# Choosing a bias for an 8 meV splitting

Bernal bilayer graphene lies on aligned boron nitride, with a moiré period of 14 nm. The task is to open a direct conduction gap of at least 8 meV at M, the edge midpoint of the moiré mini-zone. The gap must survive a drift of ±15 meV in $u$, the electron energy in the layer touching the nitride minus that in the other layer. Choose the smallest suitable bias among those marked by squares.

To first order in the moiré potential, the gap is $2PF$. Here $P$ is the state's weight on the touching layer, and $F$ is the coupling per unit weight, set by how the state divides between that layer's two sublattices. The dashed curves hold $F$ at its $u=100$ meV value; the solid curves recompute it at each bias. The squares come from a plane-wave diagonalization of the same model.

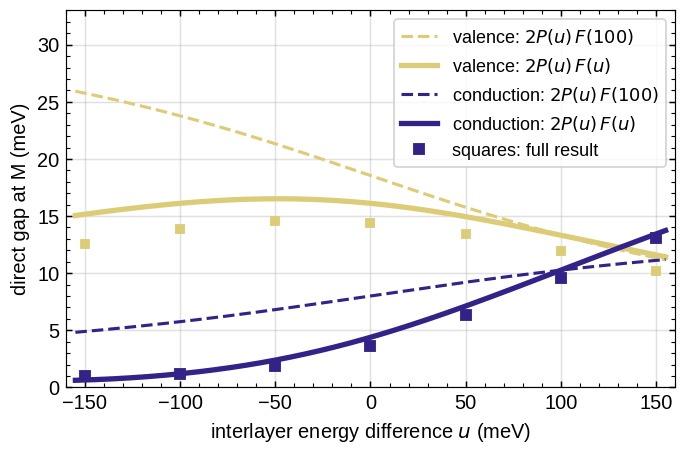

## Set the method, then the bias

Find where the dark blue dashed curve reaches 8 meV, then drop to the square at that bias: it delivers less than half the required gap. The ratio of solid to dashed there gives the loss in $F$. Towards lower $u$, the potential's mass and gauge terms cancel more closely in this band, so $F$ must be recomputed.

**Choice: $u=+100$ meV.** The square gives about 9.6 meV, a margin of 1.6 meV; the square at +50 meV falls short.

## Check the tolerance

The dark blue curves meet at the chosen bias, but their slopes differ. From +50 to +150 meV, the dashed curve rises by about 2 meV and the solid one by about 6 meV. Freezing $F$ thus understates the drift sensitivity threefold.

Between the squares at +50 and +100 meV, the slope is about 0.065 meV per meV. A 15 meV downward drift costs 1.0 meV, leaving 8.6 meV and **a worst-case margin of 0.6 meV**.

This margin belongs to a model with roughly chosen moiré amplitudes and no trigonal warping. It secures a splitting at M, not an insulator: at +100 meV the conduction minibands still overlap by 3 meV across the mini-zone.